# The quantum defect of a Coulomb plus inverse-square potential

Adding an inverse-square term to the Coulomb potential leaves the bound levels in Rydberg form, with the principal quantum number $n$ replaced by $n-\delta_l$. The shift $\delta_l$, called the quantum defect, depends on the angular momentum $l$ and is the same for all members of a series.

## Premises and notation

**P1. Hamiltonian.** One spinless, nonrelativistic electron moves about a fixed centre. Hartree atomic units are used, $\hbar=m_e=e^2/4\pi\varepsilon_0=1$, so that lengths are in Bohr radii $a_0$ and energies in hartrees $E_h$. For all $r>0$,

$$H=-\tfrac12\nabla^2+V(r),\qquad V(r)=-\frac{Z}{r}+\frac{B}{r^2}. \tag{1}$$

Here $Z>0$. The constant $B$, in units of $E_ha_0^2$, is real and independent of the energy, and positive $B$ means repulsion. Each $l$ is treated by itself, so $B$ may be given a separate value for each $l$.

**P2. Bound states.** The wave function is written $\psi=r^{-1}u(r)Y_{lm}(\theta,\varphi)$, with a normalised spherical harmonic $Y_{lm}$. A bound state is a nonzero solution of $H\psi=E\psi$ on $r>0$ with $E<0$ and

$$\int_0^\infty |u|^2\,dr<\infty,\qquad \int_0^\infty \frac{|u|^2}{r^2}\,dr<\infty . \tag{2}$$

The first condition allows normalisation. The second makes the mean value of $1/r^2$ finite and serves as the boundary condition at the origin. A solution for which the second integral converges at $r=0$ is called regular.

The constants $l$ and $B$ will enter through the combination

$$\kappa^2=\left(l+\tfrac12\right)^2+2B. \tag{3}$$

When this is positive, $\kappa$ denotes its positive root.

## Statement

**1. Existence.** For a given $l$, bound states exist if and only if

$$2B>-\left(l+\tfrac12\right)^2. \tag{4}$$

If $2B<-(l+\tfrac12)^2$, the mean energy of functions obeying (2) has no lower bound.

**2. Levels and eigenfunctions.** Under condition (4), define the effective angular momentum $l^\ast$ by

$$l^\ast(l^\ast+1)=l(l+1)+2B,\qquad l^\ast=\kappa-\tfrac12>-\tfrac12 . \tag{5}$$

The bound levels are

$$E=-\frac{Z^2}{2\nu^2},\qquad \nu=k+l^\ast+1,\qquad k=0,1,2,\dots \tag{6}$$

and $\nu$ is called the effective quantum number. With $x=2Zr/\nu$, the normalised radial functions are

$$u_k=N\,x^{l^\ast+1}e^{-x/2}L_k^{(2\kappa)}(x),\qquad N^2=\frac{Z\,k!}{\nu^2\,\Gamma(k+2\kappa+1)}, \tag{7}$$

where $L_k^{(2\kappa)}$ is a generalised Laguerre polynomial. The function $u_k$ has $k$ nodes in $0<r<\infty$.

**3. Quantum defect.** With the label $n=k+l+1$,

$$E=-\frac{Z^2}{2(n-\delta_l)^2},\qquad \delta_l=l+\tfrac12-\sqrt{\left(l+\tfrac12\right)^2+2B}. \tag{8}$$

The defect is independent of $n$ and $Z$, has the sign opposite to that of $B$, and obeys $\delta_l<l+\tfrac12$. For $|2B|<(l+\tfrac12)^2$ it has the convergent expansion

$$\delta_l=-\frac{2B}{2l+1}+\frac{4B^2}{(2l+1)^3}+O(B^3). \tag{9}$$

**4. Radial means.** In the state (7),

$$\left\langle \frac1r\right\rangle=\frac{Z}{\nu^2},\qquad \left\langle \frac1{r^2}\right\rangle=\frac{Z^2}{\nu^3\kappa},\qquad \langle r\rangle=\frac{3\nu^2-l^\ast(l^\ast+1)}{2Z}. \tag{10}$$

**5. Integer node shift.** Let a series of angular momentum $l$ be prescribed, with a constant defect $\delta$ and a lowest member $n_0$, where $n_0\ge l+1$ and $n_0>\delta$:

$$E_n=-\frac{Z^2}{2(n-\delta)^2},\qquad n=n_0,\ n_0+1,\dots \tag{11}$$

Choose an integer $I\ge0$ and give the label $n$ to the state with $k=n-l-1-I$ nodes, which is $I$ fewer than in statement 3. The potential (1) then reproduces the whole series if and only if

$$B=\tfrac12(I-\delta)(I-\delta+2l+1),\qquad \delta-l-\tfrac12<I\le n_0-l-1. \tag{12}$$

In that case $l^\ast=l+I-\delta$ and $\delta=I+\delta_l$.

Statements 1 to 4 rest on P1 and P2. Statement 5 uses in addition the premise that $\delta$ does not vary along the series.

## Proof

### Step 1. The radial equation

The spherical harmonic is an eigenfunction of the angular part of the Laplacian, so that

$$\nabla^2\psi=\frac1r\left[u''-\frac{l(l+1)}{r^2}u\right]Y_{lm}.$$

The Schrödinger equation therefore becomes

$$-\tfrac12u''+\left[\frac{l(l+1)+2B}{2r^2}-\frac Zr\right]u=Eu. \tag{13}$$

The added potential has the same dependence on $r$ as the centrifugal term, and the two merge into one. By (3), the merged coefficient is $l(l+1)+2B=\kappa^2-\tfrac14$. Writing it as $l^\ast(l^\ast+1)$ turns (13) into the radial Coulomb equation with a parameter $l^\ast$ that need not be an integer. Since $l^\ast(l^\ast+1)=(l^\ast+\tfrac12)^2-\tfrac14$, there are two candidates, $l^\ast=-\tfrac12\pm\kappa$. Step 2 decides between them.

Every negative energy can be written as $E=-Z^2/2\nu^2$ with one real $\nu>0$, so far unrestricted. Put $x=2Zr/\nu$, so that $d^2/dr^2=(2Z/\nu)^2\,d^2/dx^2$. Dividing (13) by $-2Z^2/\nu^2$ and rearranging gives

$$\frac{d^2u}{dx^2}=\left[\frac{\kappa^2-\frac14}{x^2}-\frac{\nu}{x}+\frac14\right]u. \tag{14}$$

The charge $Z$ has dropped out, so the allowed values of $\nu$ depend on $\kappa$ alone.

### Step 2. Behaviour at the origin

The point $x=0$ is a regular singular point of (14). By the Fuchs–Frobenius theorem, the leading powers $x^\sigma$ of the solutions follow from balancing the most singular terms:

$$\sigma(\sigma-1)=\kappa^2-\tfrac14,\qquad \sigma=\tfrac12\pm\kappa .$$

There are three cases.

*Case $\kappa^2>0$.* Two independent solutions behave as $u_+\sim x^{1/2+\kappa}$ and $u_-\sim x^{1/2-\kappa}$. When $2\kappa$ is an integer, $u_-$ may contain a term $u_+\ln x$, which does not alter its leading power. The integrand of the second condition in (2) behaves as

$$\frac{|u_\pm|^2}{x^2}\sim x^{-1\pm2\kappa}.$$

This is integrable at the origin for $u_+$ and is not integrable for $u_-$. Any combination containing $u_-$ is dominated by it as $x\to0$. The regular solutions are thus the multiples of $u_+$, and comparing $x^{1/2+\kappa}$ with $x^{l^\ast+1}$ selects the root $l^\ast=\kappa-\tfrac12$ given in (5).

*Case $\kappa^2=0$.* The exponents coincide, and the solutions behave as $x^{1/2}$ and $x^{1/2}\ln x$. The integrand behaves as $1/x$ or as $(\ln x)^2/x$. Both integrals diverge, so no nonzero solution is regular.

*Case $\kappa^2<0$.* Write $\kappa=i\gamma$ with real $\gamma>0$. The general solution is

$$u=x^{1/2}\left[C_1e^{i\gamma\ln x}+C_2e^{-i\gamma\ln x}+O(x)\right].$$

With $t=\ln x$, the second integral in (2) contains

$$\int_{-\infty}^{t_0}\left|C_1e^{i\gamma t}+C_2e^{-i\gamma t}\right|^2dt,$$

while the $O(x)$ terms contribute a finite amount. The integrand is periodic with mean $|C_1|^2+|C_2|^2$, so the integral diverges unless both constants vanish. Again no nonzero solution is regular.

Condition (4) is therefore necessary for a bound state. In the first case, $|u_-|^2\sim x^{1-2\kappa}$ is integrable at the origin when $\kappa<1$. For $0<\kappa<1$, normalisability would thus admit both solutions, and it is the second condition of P2 that fixes the spectrum.

### Step 3. Quantisation

Assume (4) and abbreviate $s=l^\ast+1=\kappa+\tfrac12$, so that $s(s-1)=\kappa^2-\tfrac14$. Substitute

$$u=x^se^{-x/2}f(x).$$

The prefactor has the logarithmic derivative $s/x-\tfrac12$. Differentiating twice gives

$$\frac{d^2u}{dx^2}=x^se^{-x/2}\left[f''+\left(\frac{2s}{x}-1\right)f'+\left(\frac{s(s-1)}{x^2}-\frac sx+\frac14\right)f\right].$$

On insertion into (14), the terms in $1/x^2$ and the constant $\tfrac14$ cancel. Multiplying the remainder by $x$ leaves Kummer's equation,

$$xf''+(2s-x)f'+(\nu-s)f=0. \tag{15}$$

The regular solution corresponds to a power series $f=\sum_{j\ge0}c_jx^j$ with $c_0\neq0$, and we take $c_0$ real. The coefficient of $x^j$ in (15) must vanish:

$$(j+1)(j+2s)\,c_{j+1}+(\nu-s-j)\,c_j=0.$$

Because $2s>1$, the factor $(j+1)(j+2s)$ is positive, and

$$c_{j+1}=\frac{j+s-\nu}{(j+1)(j+2s)}\,c_j. \tag{16}$$

By the ratio test the series converges for all $x$.

Suppose that $\nu-s$ is not one of $0,1,2,\dots$ Then no coefficient vanishes, and $(j+1)c_{j+1}/c_j$ tends to 1. Beyond some index this quantity exceeds $\tfrac34$. From that index on, the coefficients have one sign and satisfy $|c_j|\ge C(\tfrac34)^j/j!$ with a constant $C>0$. Summing over $j$ shows that $|f|$ is at least $Ce^{3x/4}$ minus a polynomial. Hence $|u|$ grows at least as fast as a constant times $x^se^{x/4}$, and the first condition in (2) fails.

Suppose instead that $\nu-s=k$ is one of $0,1,2,\dots$ Then (16) gives $c_{k+1}=0$, and $f$ is a polynomial of degree $k$. The function $u$ decays exponentially at infinity and is regular at the origin, so both conditions in (2) hold.

The bound states are therefore those with

$$\nu=k+s=k+l^\ast+1=k+\kappa+\tfrac12,$$

which proves (6). There is one radial function for each $k$, since the regular solution is unique up to a factor. Condition (4) has now been shown to be sufficient as well as necessary.

### Step 4. The eigenfunctions and their nodes

Put $\alpha=2\kappa=2s-1$. The generalised Laguerre polynomials are taken in the convention

$$L_k^{(\alpha)}(x)=\sum_{j=0}^k\frac{(-1)^j\,\Gamma(k+\alpha+1)}{\Gamma(j+\alpha+1)\,(k-j)!\,j!}\,x^j. \tag{17}$$

The ratio of the coefficients of $x^{j+1}$ and $x^j$ is $(j-k)/[(j+1)(j+\alpha+1)]$. This is (16) with $\nu-s=k$, so $f$ is a multiple of $L_k^{(\alpha)}$, as asserted in (7).

For $\alpha>-1$ these polynomials are orthogonal on $(0,\infty)$ with the weight $x^\alpha e^{-x}$, and their squared norms are

$$h_k=\int_0^\infty x^\alpha e^{-x}\left[L_k^{(\alpha)}\right]^2dx=\frac{\Gamma(k+\alpha+1)}{k!}. \tag{18}$$

An orthogonal polynomial of degree $k$ for a positive weight has $k$ simple zeros inside the interval of orthogonality. The prefactor $x^se^{-x/2}$ is positive there, so $u_k$ has $k$ nodes.

### Step 5. Normalisation and radial means

Two standard identities of the Laguerre polynomials are needed, with $L_{-1}^{(\alpha)}=0$:

$$\begin{aligned}xL_k^{(\alpha)}&=(2k+\alpha+1)L_k^{(\alpha)}-(k+1)L_{k+1}^{(\alpha)}-(k+\alpha)L_{k-1}^{(\alpha)},\\ L_k^{(\alpha)}&=\sum_{j=0}^kL_j^{(\alpha-1)}.\end{aligned} \tag{19}$$

Since $u_k^2=N^2x^{\alpha+1}e^{-x}[L_k^{(\alpha)}]^2$ and $r=\nu x/2Z$, each radial moment reduces to one integral:

$$\langle r^q\rangle=N^2\left(\frac{\nu}{2Z}\right)^{q+1}J_{q+1},\qquad J_p=\int_0^\infty x^{\alpha+p}e^{-x}\left[L_k^{(\alpha)}\right]^2dx. \tag{20}$$

*Normalisation.* Multiply the first identity in (19) by $x^\alpha e^{-x}L_k^{(\alpha)}$ and integrate. Orthogonality removes the terms of degree $k\pm1$. As $2k+\alpha+1=2\nu$, the result is $J_1=2\nu h_k$. Setting $q=0$ in (20) and requiring $\langle r^0\rangle=1$ gives

$$N^2h_k=\frac{Z}{\nu^2}.$$

With (18), this is the constant in (7), and statement 2 is proved.

*Mean of $1/r$.* For $q=-1$ the integral is $J_0=h_k$, so that $\langle1/r\rangle=N^2h_k=Z/\nu^2$.

*Mean of $1/r^2$.* For $q=-2$ the weight in $J_{-1}$ is $x^{\alpha-1}e^{-x}$. Because $\alpha>0$, the polynomials $L_j^{(\alpha-1)}$ are orthogonal with this weight. The second identity in (19) then gives

$$J_{-1}=\sum_{j=0}^k\frac{\Gamma(j+\alpha)}{j!}=\frac{\Gamma(k+\alpha+1)}{\alpha\,k!}=\frac{h_k}{2\kappa}.$$

The sum follows by induction. For $k=0$ both sides equal $\Gamma(\alpha)$, and the step from $k-1$ to $k$ is

$$\frac{\Gamma(k+\alpha)}{\alpha\,(k-1)!}+\frac{\Gamma(k+\alpha)}{k!}=\frac{(k+\alpha)\,\Gamma(k+\alpha)}{\alpha\,k!}.$$

Thus $\langle1/r^2\rangle=(Z/\nu^2)(2Z/\nu)/(2\kappa)=Z^2/(\nu^3\kappa)$.

*Mean of $r$.* For $q=1$, square the first identity in (19) and integrate with the weight $x^\alpha e^{-x}$. The cross terms vanish, and (18) expresses $h_{k\pm1}$ through $h_k$:

$$J_2=h_k\left[4\nu^2+(k+1)(k+\alpha+1)+k(k+\alpha)\right].$$

With $k=\nu-\kappa-\tfrac12$, the two products are $(\nu+\tfrac12)^2-\kappa^2$ and $(\nu-\tfrac12)^2-\kappa^2$. The bracket becomes $6\nu^2-2(\kappa^2-\tfrac14)=6\nu^2-2l^\ast(l^\ast+1)$. Multiplying $J_2$ by $N^2(\nu/2Z)^2=1/(4Zh_k)$ gives the last formula in (10), which completes statement 4.

### Step 6. The defect

With $n=k+l+1$, the result of Step 3 reads

$$\nu=n-(l-l^\ast).$$

The node number $k$ cancels from the difference $n-\nu$. Hence $\delta_l=l-l^\ast=l+\tfrac12-\kappa$, which is (8) and contains neither $n$ nor $Z$. As $B$ rises from the threshold in (4) to infinity, $\kappa$ rises from 0 to infinity. The defect therefore takes each value below $l+\tfrac12$ once.

Multiplying and dividing by $l+\tfrac12+\kappa$ gives

$$\delta_l=-\frac{2B}{l+\frac12+\kappa}.$$

An attractive term, $B<0$, thus gives a positive defect and lowers each level, while a repulsive term raises it. For a common $B\neq0$ the denominator grows with $l$, so $|\delta_l|$ decreases with $l$. The Coulomb degeneracy of levels with equal $n$ and different $l$ is removed, and the $(2l+1)$-fold degeneracy in $m$ remains.

For the expansion, write $\kappa=(l+\tfrac12)\sqrt{1+y}$ with $y=2B/(l+\tfrac12)^2$. The binomial series $\sqrt{1+y}=1+y/2-y^2/8+\dots$ has radius of convergence 1, and inserting it in (8) gives (9).

The error of the linear term can also be given in closed form. Squaring $\kappa=l+\tfrac12-\delta_l$ and using (3) yields $2B=\delta_l^2-(2l+1)\delta_l$, that is,

$$\delta_l=-\frac{2B}{2l+1}+\frac{\delta_l^2}{2l+1}. \tag{21}$$

For every $B\neq0$ allowed by (4), the linear term lies below the defect, by the fraction $|\delta_l|/(2l+1)$ of its magnitude. Statement 3 is proved.

The constancy of the defect can be traced in the radial means. From (3), $d\kappa/dB=1/\kappa$, and differentiating (6) at fixed $k$ gives

$$\frac{dE}{dB}=\frac{Z^2}{\nu^3}\,\frac1\kappa=\left\langle\frac1{r^2}\right\rangle ,$$

in agreement with the Hellmann–Feynman theorem. The level shift per unit $B$ and the slope $dE/d\nu=Z^2/\nu^3$ carry the same factor $\nu^{-3}$. Their ratio, the shift of $\nu$ per unit $B$, is therefore the same for every member of the series.

### Step 7. Below the threshold

To finish statement 1, take the trial function $u=r^pe^{-br}$ with $p>\tfrac12$ and $b>0$. It obeys both conditions in (2). The integral $\int_0^\infty r^{\beta}e^{-2br}dr=\Gamma(\beta+1)/(2b)^{\beta+1}$, valid for $\beta>-1$, gives

$$\left\langle\frac1r\right\rangle=\frac bp,\qquad \left\langle\frac1{r^2}\right\rangle=\frac{2b^2}{p(2p-1)}.$$

The product $uu'$ vanishes at both ends of the range, so the kinetic term of (13) may be integrated by parts. With $u'=(p/r-b)u$, its mean is

$$\frac12\left\langle\left(\frac pr-b\right)^2\right\rangle=\frac12\left[\frac{2pb^2}{2p-1}-2b^2+b^2\right]=\frac{b^2}{2(2p-1)}.$$

Adding $\tfrac12(\kappa^2-\tfrac14)\langle1/r^2\rangle-Z\langle1/r\rangle$ gives the mean energy

$$\langle H\rangle=\frac{p-\frac12+2\kappa^2}{2p(2p-1)}\,b^2-\frac{Zb}{p}. \tag{22}$$

If $\kappa^2<0$, one can choose $p$ between $\tfrac12$ and $\tfrac12-2\kappa^2$. The coefficient of $b^2$ is then negative, and $\langle H\rangle\to-\infty$ as $b\to\infty$, that is, as the function contracts onto the origin. The energy has no lower bound.

### Step 8. The integer node shift

By statement 3, the labelling $n=k+l+1$ cannot represent a series with $\delta\ge l+\tfrac12$. The energies, however, depend on $n$ and $\delta$ through the difference $n-\delta$, which is unchanged when the same integer is added to both. With the shifted labelling $k=n-l-1-I$, equation (6) gives

$$\nu=n-I-l+l^\ast=n-(I+\delta_l).$$

Both $\nu$ and $n-\delta$ are positive, so the energies agree with (11) if and only if $\delta=I+\delta_l$, or $l^\ast=l+I-\delta$. Inserting this in (5) gives

$$2B=(l^\ast-l)(l^\ast+l+1)=(I-\delta)(I-\delta+2l+1).$$

Two inequalities remain. The required $l^\ast$ must be the regular root, $l^\ast>-\tfrac12$, which means $I>\delta-l-\tfrac12$. The lowest member must have a node number $k\ge0$, which means $I\le n_0-l-1$. Together these are (12). Conversely, if (12) holds, then $l+I-\delta$ is the regular root of (5), and each $n\ge n_0$ corresponds to a bound state of energy (11). Statement 5 is proved.

The upper limit for $I$ is itself a nonnegative integer, so an allowed shift exists if and only if $n_0-\delta>\tfrac12$. The lowest prescribed member has $k=n_0-l-1-I$, and the potential has that many further levels below it. For the largest allowed $I$ there are none, and the lowest member is nodeless.

### Step 9. What the choice of shift changes

Different allowed shifts give the same energies (11) with different wave functions. By (17), the leading term of $L_k^{(\alpha)}$ is $(-x)^k/k!$. At large $r$, therefore, $u_k\sim(-1)^kA\,r^\nu e^{-Zr/\nu}$ with $A=N(2Z/\nu)^\nu/k!$ and $N>0$. Using $k!=\Gamma(\nu-l^\ast)$ and $k+2\kappa+1=\nu+l^\ast+1$ gives

$$A^2=\frac{Z\,(2Z/\nu)^{2\nu}}{\nu^2\,\Gamma(\nu-l^\ast)\,\Gamma(\nu+l^\ast+1)}. \tag{23}$$

The power and the decay constant of the tail are fixed by the energy, and so is $\langle1/r\rangle$.

Now let $I$ and $I+1$ both be allowed. Raising the shift at fixed $n$ leaves $\nu$ unchanged, raises $l^\ast$ and $\kappa$ by 1, and removes one node. Equations (10) and (23), with $\Gamma(z+1)=z\Gamma(z)$, give

$$\langle r\rangle_{I}-\langle r\rangle_{I+1}=\frac{l^\ast+1}{Z},\qquad \frac{A_{I+1}^2}{A_I^2}=\frac{\nu-l^\ast-1}{\nu+l^\ast+1},\qquad \frac{\langle r^{-2}\rangle_{I+1}}{\langle r^{-2}\rangle_I}=\frac{\kappa}{\kappa+1}, \tag{24}$$

where $l^\ast$ and $\kappa$ belong to the shift $I$. As $n\to\infty$, the relative difference of the mean radii falls as $\nu^{-2}$ and the ratio of the tail amplitudes tends to 1. The ratio of the means of $1/r^2$ is the same for every $n$.

## Numerical illustration: a model of the potassium $ns$ series

Take $l=0$ and three assumed parameters: a net core charge $Z=$ 1, a lowest label $n_0=$ 4, corresponding to three filled $s$ shells in the core, and a constant defect $\delta=$ 2.2. All the numbers below are results of this model.

Without a shift, the bound $\delta_0<\tfrac12$ would keep the $4s$ level above −1.11 eV, whereas (11) places it at −4.20 eV. A shift is therefore required. By (12) it must exceed 1.7 and be at most 3, which leaves $I=2$ and $I=3$. The two potentials have the following parameters.

| Quantity | $I=2$ | $I=3$ |
|---|---|---|
| $l^\ast=I-\delta$ | -0.20 | 0.80 |
| $B$ in $E_ha_0^2$, from (12) | -0.080 | 0.720 |
| $\kappa$, from (3) | 0.30 | 1.30 |
| $\delta_0$, from (8) | 0.20 | -0.80 |
| Linear term $-2B$ | 0.16 | -1.44 |
| Remainder $\delta_0^2$ in (21) | 0.04 | 0.64 |
| Nodes of the state $ns$ | $n-3$ | $n-4$ |

In both columns $I+\delta_0$ returns the assumed defect. For $I=2$ the added term is attractive and satisfies $|2B|<\tfrac14$, so (4) holds and the expansion (9) converges. Its linear term falls short of $\delta_0$ by 20 percent. Here $\kappa<1$, so the spectrum depends on the regularity condition of P2. For $I=3$ the added term is repulsive with $2B>\tfrac14$. This lies outside the range of convergence of (9), and the closed form (8) is needed.

Over what range of $B$ can the first terms of (9) stand in for the closed form (8)? The plot compares them for $l=0$: they agree near $B=0$, but both approximations fall short as the defect rises steeply towards $\tfrac12$ at the threshold $B=-\tfrac18$, and beyond the limit of convergence $B=\tfrac18$ they depart from it in opposite directions. The potential with $I=2$, at $B=$ -0.080, lies within the range of convergence, whereas for $I=3$, at $B=$ 0.720, the linear term lies far too low and the second-order result has the wrong sign.

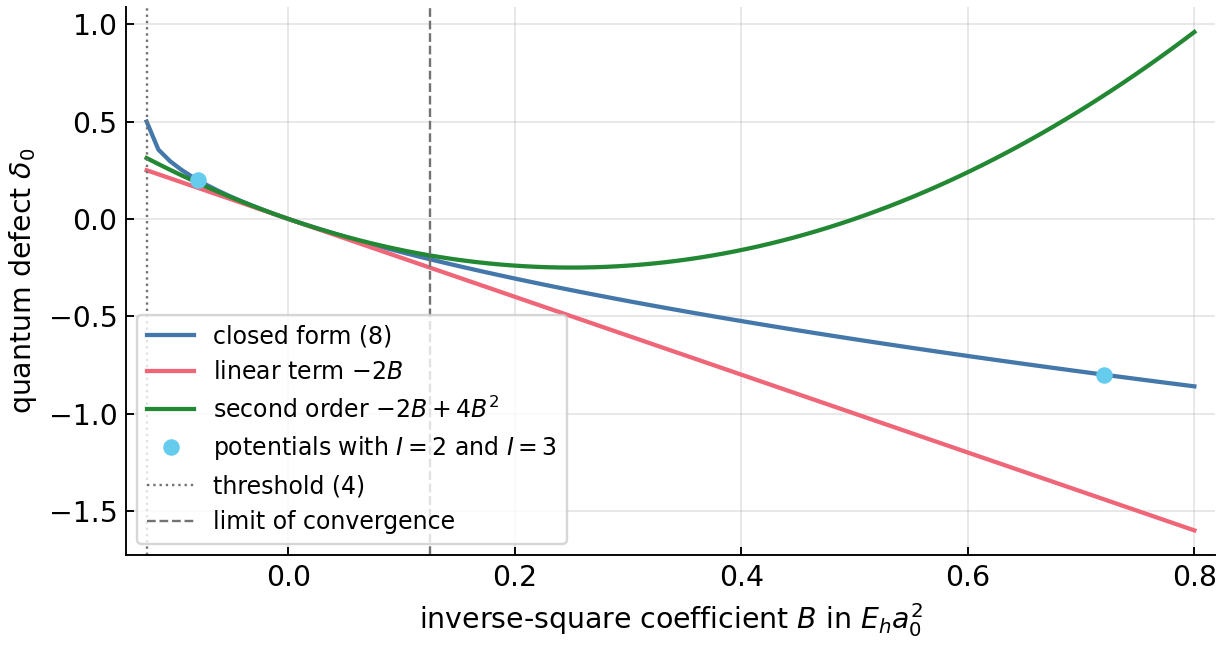

Both potentials give the energies in the next table. The mean radii follow from (10), and the ratio $A_3/A_2$ of the tail amplitudes for $I=3$ and $I=2$ follows from (24).

| $n$ | $\nu$ | $E_n$ (eV) | $\langle r\rangle/a_0$, $I=2$ | $\langle r\rangle/a_0$, $I=3$ | $A_3/A_2$ |
|---|---|---|---|---|---|
| 4 | 1.8 | −4.20 | 4.94 | 4.14 | 0.620 |
| 5 | 2.8 | −1.74 | 11.84 | 11.04 | 0.745 |
| 6 | 3.8 | −0.942 | 21.74 | 20.94 | 0.808 |
| 10 | 7.8 | −0.224 | 91.34 | 90.54 | 0.902 |

For $I=2$ the $4s$ function contains $L_1^{(2\kappa)}=2\kappa+1-x$ and has one node, at $r=\nu(2\kappa+1)/2Z=$ 1.44 $a_0$. Below it lies one nodeless level, with $\nu=$ 0.8 and $E=$ −21.3 eV, which is not part of the prescribed series. For $I=3$ the $4s$ function is nodeless and is the lowest $s$ state of its potential.

The mean radii of the two versions differ by 0.80 $a_0$ at every $n$. Relative to the value for $I=2$, this is 16.2 percent at $n=4$ and 0.876 percent at $n=10$. The mean of $1/r^2$ for $I=3$ is 0.231 times that for $I=2$ throughout the series, although the two potentials give the same energy for every $n\ge4$.